\section{Quasi-energies of a driven two-level system}

The Hamiltonian throughout is
\begin{equation}
H(t)=\frac{\hbar\omega_0}{2}\sigma_z+\hbar\Omega\cos(\omega t)\,\sigma_x ,
\qquad \omega_0,\omega,\Omega>0 .
\label{eq:H}
\end{equation}
The upper and lower eigenstates of $\sigma_z$ are $|+\rangle$ and $|-\rangle$. All quasi-energies are angular frequencies, and $b=\Omega/2$. Relaxation is left out.

\subsection*{Problem 1. From a periodic Hamiltonian to a constant matrix}

Show that the solutions of the Schr\"odinger equation follow from the eigenvalues $q$ of a time-independent matrix, and that $q$ is defined modulo $\omega$.

\paragraph{Solution.}
Since $H(t)$ has the period $2\pi/\omega$, Floquet's theorem provides two independent solutions of the form
\begin{equation}
\psi(t)=e^{-iqt}u(t),\qquad u(t)=\sum_{n=-\infty}^{\infty}c_n e^{in\omega t},
\label{eq:floquet}
\end{equation}
where each $c_n$ is a two-component vector. The cosine is $\cos\omega t=(e^{i\omega t}+e^{-i\omega t})/2$, so it links neighbouring harmonics with the weight $1/2$. Comparing the coefficients of $e^{-iqt+in\omega t}$ in $i\,\partial_t\psi=H\psi/\hbar$ gives
\begin{equation}
q\,c_n=\left(\frac{\omega_0}{2}\sigma_z+n\omega\right)c_n+b\,\sigma_x\,(c_{n-1}+c_{n+1}) .
\label{eq:shirley}
\end{equation}
This is the eigenvalue equation of Shirley's matrix. In the basis $|\pm,n\rangle$ its diagonal entries are $\pm\omega_0/2+n\omega$, and the entry $b$ connects $|\pm,n\rangle$ with $|\mp,n\pm1\rangle$ and $|\mp,n\mp1\rangle$.

Replace $q$ by $q+\omega$ and $c_n$ by $c_{n-1}$. The function $\psi(t)$ in Eq.~\eqref{eq:floquet} is unchanged, so $q$ and $q+\omega$ describe the same solution. Two classes of $q$ modulo $\omega$ remain, one for each independent solution. Because $H$ is traceless, the propagator over one period has determinant 1. Its eigenvalues are $e^{-2\pi iq/\omega}$, and hence the two quasi-energies add up to zero modulo $\omega$.

\subsection*{Problem 2. Two chains and a reflection}

Show that Shirley's matrix splits into two tridiagonal chains with the same content, and that the quasi-energies can be written as $\omega/2\pm x$.

\paragraph{Solution.}
Every coupling changes $n$ by one and flips the spin. The states $|+,n\rangle$ with even $n$ and $|-,n\rangle$ with odd $n$ therefore form a closed chain, with one state for each integer $n$. Let $c_n$ now denote the single amplitude on site $n$, and write $q=\omega/2+x$. Then
\begin{equation}
(x-e_n)c_n=b\,(c_{n-1}+c_{n+1}),\qquad
e_n=\left(n-\tfrac12\right)\omega+(-1)^n\frac{\omega_0}{2}.
\label{eq:chain}
\end{equation}
The remaining states form the second chain, with diagonal entries $n\omega-(-1)^n\omega_0/2$. Setting $n=m+1$ turns these into $\omega+m\omega+(-1)^m\omega_0/2$. The second chain thus repeats the first with all eigenvalues raised by $\omega$, and it adds no new class.

The site energies obey $e_{1-n}=-e_n$. If $c_n$ solves Eq.~\eqref{eq:chain} with $x$, then $d_n=(-1)^nc_{1-n}$ solves it with $-x$, as insertion shows. The eigenvalues therefore come in pairs $\omega/2\pm x$, whose sum $\omega$ agrees with Problem 1.

\subsection*{Problem 3. The averaged transition probability}

The system starts in $|+\rangle$ at time $t_0$. The probability of finding it in $|-\rangle$ at time $t$ is averaged over a long span of $t$ and then over one period of $t_0$. Express the average $\bar P$ by the quasi-energy, provided that the two values of $q$ do not differ by a multiple of $\omega$.

\paragraph{Solution.}
With orthonormal periodic functions $u_1(t)$ and $u_2(t)$ the propagator is
\begin{equation}
U(t,t_0)=\sum_{j=1}^{2}e^{-iq_j(t-t_0)}\,|u_j(t)\rangle\langle u_j(t_0)| .
\end{equation}
In $|\langle -|U|+\rangle|^2$ the cross terms carry the factor $e^{\mp i(q_1-q_2)t}$ times a periodic function of $t$. Under the stated condition no harmonic cancels this phase, and the cross terms average to zero. Let $p_j$ be the average of $|\langle+|u_j(t)\rangle|^2$ over a period. Normalisation makes the average of $|\langle-|u_j\rangle|^2$ equal to $1-p_j$, and completeness gives $p_1+p_2=1$. Therefore
\begin{equation}
\bar P=\sum_j p_j(1-p_j)=2p(1-p),\qquad p=p_1 .
\label{eq:pp}
\end{equation}
The Hellmann--Feynman theorem for the Hermitian matrix in Eq.~\eqref{eq:shirley} states that $\partial q/\partial\omega_0$ is the expectation value of the derivative of the matrix:
\begin{equation}
\frac{\partial q}{\partial\omega_0}=\frac12\left[p-(1-p)\right]=p-\frac12 .
\end{equation}
Here $\omega$ and $\Omega$ are held fixed. Insertion in Eq.~\eqref{eq:pp} yields
\begin{equation}
\bar P=\frac12\left[1-4\left(\frac{\partial q}{\partial\omega_0}\right)^2\right].
\label{eq:pbar}
\end{equation}
The largest possible value is $1/2$. It is reached where $\partial q/\partial\omega_0=0$, and this condition defines resonance below.

\subsection*{Problem 4. Reduction to two sites}

For $\omega_0$ near $\omega$ and $b\ll\omega$, reduce the chain to the sites 0 and 1. Find $\bar P$ when the other sites are dropped.

\paragraph{Solution.}
Put $\delta=(\omega_0-\omega)/2$. The two sites have $e_0=\delta$ and $e_1=-\delta$, while the next ones to the left have $e_{-1}=-D$ and $e_{-2}=-D_2$ with
\begin{equation}
D=\frac{3\omega+\omega_0}{2}=2\omega+\delta,\qquad
D_2=\frac{5\omega-\omega_0}{2}=2\omega-\delta .
\end{equation}
For a normalisable solution, successive elimination of the sites $n<0$ gives $b\,c_{-1}=S(x)\,c_0$, where
\begin{equation}
S(x)=\cfrac{b^2}{x+D-\cfrac{b^2}{x+D_2-\cdots}} .
\label{eq:S}
\end{equation}
The reflection $e_{1-n}=-e_n$ gives $b\,c_2=-S(-x)\,c_1$ on the other side. The equations of sites 0 and 1 then have a nonzero solution if
\begin{equation}
\left[x-\delta-S(x)\right]\left[x+\delta+S(-x)\right]=b^2 .
\label{eq:sec}
\end{equation}
Split $S=A+G$ into its even part $A(x)$ and its odd part $G(x)$. The brackets become $x-G\mp(\delta+A)$, and
\begin{equation}
(x-G)^2=b^2+(\delta+A)^2 .
\label{eq:sec2}
\end{equation}

Dropping the other sites means $S=0$. Then $x=\pm\tfrac12\sqrt{\Omega^2+(\omega_0-\omega)^2}$, and Eq.~\eqref{eq:pbar} gives
\begin{equation}
\bar P=\frac12\,\frac{\Omega^2}{\Omega^2+(\omega_0-\omega)^2} .
\label{eq:rabi}
\end{equation}
This resonance is centred at $\omega=\omega_0$, with half width $\Omega$ at half maximum. Any displacement of the centre comes from $S$, that is, from the couplings to the sites outside the pair.

\subsection*{Problem 5. The Bloch--Siegert shift to fourth order}

Find the resonance frequency $\omega$ at given $\omega_0$ up to the order $\Omega^4$.

\paragraph{Solution.}
Near resonance Eq.~\eqref{eq:sec2} gives $x^2=b^2+O(b^4)$, and $\delta$ is of order $b^2$. Expanding Eq.~\eqref{eq:S} with these orders in mind,
\begin{align}
A&=\frac{b^2}{D}+\frac{b^2x^2}{D^3}+\frac{b^4}{D^2D_2}+O(b^6),\\
G&=-\frac{b^2x}{D^2}+O(b^5).
\end{align}
Write Eq.~\eqref{eq:sec2} as $\Phi(x,\omega_0)=0$ with $\Phi=(x-G)^2-b^2-(\delta+A)^2$. Since $\partial\Phi/\partial x=2x+O(b^3)$ does not vanish for small nonzero $b$, the slope $\partial x/\partial\omega_0$ is zero where $\partial\Phi/\partial\omega_0$ is zero at fixed $x$:
\begin{equation}
(x-G)\frac{\partial G}{\partial\omega_0}
+(\delta+A)\left(\frac12+\frac{\partial A}{\partial\omega_0}\right)=0 .
\label{eq:stat}
\end{equation}
From $\partial D/\partial\omega_0=1/2$ follows $\partial G/\partial\omega_0=b^2x/D^3+O(b^5)$. With $x^2\to b^2$ and $D\to2\omega$, the first term of Eq.~\eqref{eq:stat} is $b^4/(8\omega^3)+O(b^6)$, so
\begin{equation}
\delta+A=-\frac{b^4}{4\omega^3}+O(b^6).
\label{eq:da}
\end{equation}
In lowest order $\delta=-b^2/(2\omega)$. This value enters $D=2\omega+\delta$ and gives $b^2/D=b^2/(2\omega)+b^4/(8\omega^3)+O(b^6)$. The other two terms of $A$ contribute $b^4/(8\omega^3)$ each. Hence
\begin{equation}
A=\frac{b^2}{2\omega}+\frac{3b^4}{8\omega^3}+O(b^6),\qquad
\delta=-\frac{b^2}{2\omega}-\frac{5b^4}{8\omega^3}+O(b^6).
\end{equation}
With $\omega_0=\omega+2\delta$ and $b=\Omega/2$, the resonant splitting at fixed drive frequency is
\begin{equation}
\omega_0=\omega-\frac{\Omega^2}{4\omega}-\frac{5\,\Omega^4}{64\,\omega^3}+O(\Omega^6).
\label{eq:inverse}
\end{equation}
To solve for $\omega$, insert $\omega=\omega_0+\Omega^2/(4\omega_0)+\dots$ in the second term:
\begin{equation}
\frac{\Omega^2}{4\omega}=\frac{\Omega^2}{4\omega_0}-\frac{\Omega^4}{16\,\omega_0^3}+O(\Omega^6).
\end{equation}
The fourth-order coefficient becomes $5/64-4/64=1/64$, and
\begin{equation}
\omega_{\rm res}=\omega_0+\frac{\Omega^2}{4\omega_0}+\frac{\Omega^4}{64\,\omega_0^3}+O(\Omega^6).
\label{eq:bs}
\end{equation}
At this frequency $\bar P$ equals its upper bound $1/2$. The same curve in the plane of $\omega$ and $\omega_0$ thus gives the maximum whether the drive frequency or the splitting is scanned.

The averaged transition probability $\bar P$ is plotted against $\omega_0/\omega$ at fixed $\Omega/\omega=$ 0.7, for the chain cut to twelve sites and for the two-site result of Eq.~\eqref{eq:rabi}. The couplings to the outer sites move the maximum from $\omega_0=\omega$ to a smaller splitting, close to the vertical line given by Eq.~\eqref{eq:inverse}, while its height stays at $1/2$.

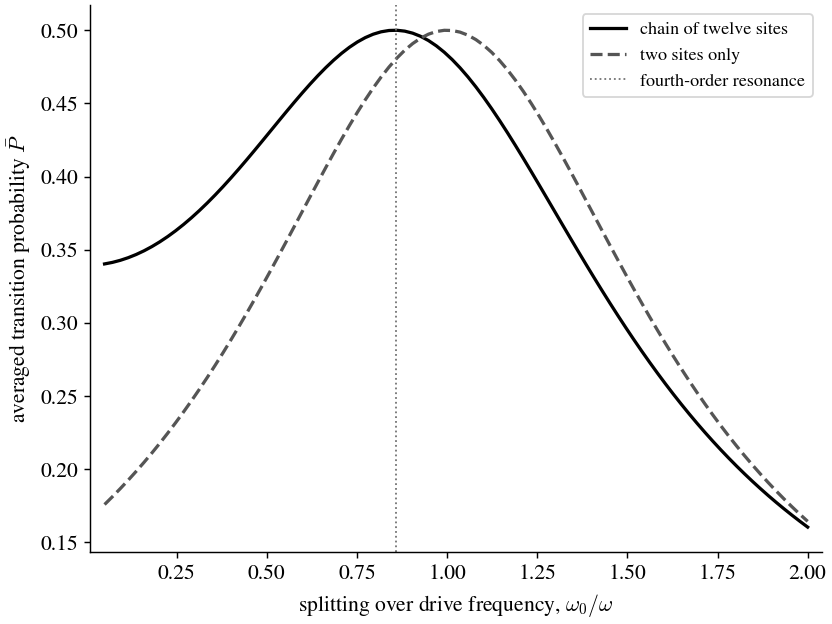

\subsection*{Problem 6. Resonances near odd multiples of the drive frequency}

Let $k\ge3$ be odd. Find the position and width of the resonance near $\omega_0=k\omega$ in leading order in $b$.

\paragraph{Solution.}
The unperturbed states $|+,0\rangle$ and $|-,k\rangle$ have the energies $\omega_0/2$ and $k\omega-\omega_0/2$, which cross at $\omega_0=k\omega$. For odd $k$ both lie in the same chain. For even $k$ they lie in different chains, so no order in $b$ couples them.

For odd $k$, the two neighbours of site 0 shift its energy by
\begin{equation}
\Lambda=\frac{b^2}{\omega_0-\omega}+\frac{b^2}{\omega_0+\omega}
=\frac{2b^2\omega_0}{\omega_0^2-\omega^2}\;\to\;\frac{2k\,b^2}{(k^2-1)\,\omega},
\end{equation}
where the arrow sets $\omega_0=k\omega$. Site $k$ is shifted by $-\Lambda$, because its energy denominators have the opposite signs.

The two sites are coupled through the $k-1$ sites between them. Eliminating these gives $b^k$ divided by the product of the energy differences between site 0 and each intermediate site. At $\omega_0=k\omega$ the difference is $(k-n)\omega$ for odd $n$ and $-n\omega$ for even $n$. Both sets run through the even numbers from 2 to $k-1$ in magnitude. With $m=(k-1)/2$ the coupling is
\begin{equation}
\kappa=\frac{(-1)^m\,b^k}{(2^m\,m!)^2\,\omega^{k-1}} .
\label{eq:kappa}
\end{equation}
The two-site problem has the eigenvalues
\begin{equation}
q=\frac{k\omega}{2}\pm\sqrt{\kappa^2+g^2},\qquad
g=\frac{\omega_0-k\omega}{2}+\Lambda ,
\end{equation}
and Eq.~\eqref{eq:pbar} gives $\bar P=\tfrac12\kappa^2/(\kappa^2+g^2)$. The maximum at $g=0$ lies at
\begin{equation}
\omega_0=k\omega-\frac{k\,\Omega^2}{(k^2-1)\,\omega}+O(\Omega^4).
\label{eq:odd}
\end{equation}
As a function of $\omega_0$, the full width at half maximum is $4|\kappa|$. For $k=3$ the centre is $3\omega-3\Omega^2/(8\omega)$ and the width is $\Omega^3/(8\omega^2)$. For $k=5$ the centre is $5\omega-5\Omega^2/(24\omega)$, and the width is of the order $\Omega^5/\omega^4$.

\subsection*{Problem 7. Nuclear spin of an ionised donor in a weak field}

A model of an ionised donor in silicon consists of one nuclear spin $1/2$ without a bound electron. Couplings to other spins are left out. The assumed gyromagnetic ratio is $\gamma/2\pi=$ 10~MHz/T. A static field $B_0=$ 0.1~mT is applied, and a perpendicular, linearly polarised field oscillates with the amplitude $B_1=$ 0.04~mT.

(a) Find the resonance frequency. (b) What error in $B_0$ results if the resonance frequency is equated with $\gamma B_0/2\pi$? (c) The drive is held at the frequency found in (a), and the static field is raised. Where does the next resonance lie, and how wide is it?

\paragraph{Solution.}
Take the $z$ axis antiparallel to the static field, and the $x$ axis antiparallel to the oscillating field at $t=0$. The Zeeman energy $-\hbar\gamma\,\mathbf I\cdot\mathbf B$ with $\mathbf I=\boldsymbol\sigma/2$ becomes
\begin{equation}
H=\frac{\hbar\gamma}{2}\left[B_0\sigma_z+B_1\cos(\omega t)\,\sigma_x\right].
\end{equation}
Comparison with Eq.~\eqref{eq:H} gives $\omega_0=\gamma B_0$ and $\Omega=\gamma B_1/2$. In ordinary frequencies, $\omega_0/2\pi=$ 1000~Hz and $\Omega/2\pi=$ 200~Hz.

(a) Equation~\eqref{eq:bs} keeps its form when every angular frequency is divided by $2\pi$. Its terms are:

\begin{center}
\begin{tabular}{lr}
\hline
Contribution & Frequency (Hz)\\
\hline
$\omega_0/2\pi$ & 1000.000\\
Second order & 10.000\\
Fourth order & 0.025\\
Resonance & 1010.025\\
\hline
\end{tabular}
\end{center}

The result can be checked against the chain of Eq.~\eqref{eq:chain}, cut to the twelve sites from $n=-5$ to $n=6$. With $\omega$ fixed at the tabulated resonance, the smallest positive $x$ is stationary at $\omega_0/2\pi=$ 1000.001~Hz, to be compared with the actual splitting of 1000.000~Hz.

The second-order shift divided by the half width $\Omega$ from Eq.~\eqref{eq:rabi} is $\Omega/(4\omega_0)$, here 0.050.

(b) The shift is positive, so the inferred static field is too large by
\begin{equation}
\Delta B=\frac{\omega_{\rm res}-\omega_0}{\gamma}
\simeq\frac{\Omega^2}{4\omega_0\gamma}=\frac{B_1^2}{16B_0} .
\end{equation}
With both orders of the shift, $\Delta B$ is 0.00100~mT. The leading term is independent of $\gamma$, so it does not depend on the assumed gyromagnetic ratio.

(c) Even multiples give no resonance, and the next one belongs to $k=3$. Equation~\eqref{eq:odd} with $\omega=\omega_{\rm res}$ requires a splitting of 3015.2~Hz, which corresponds to a static field of 0.3015~mT. In terms of the splitting, the leading-order full width is $\Omega^3/(8\omega^2)$, or 0.980~Hz in ordinary frequency. The ratio of this width to the full width $2\Omega$ of the main resonance is $\Omega^2/(16\omega^2)$, here 0.0025.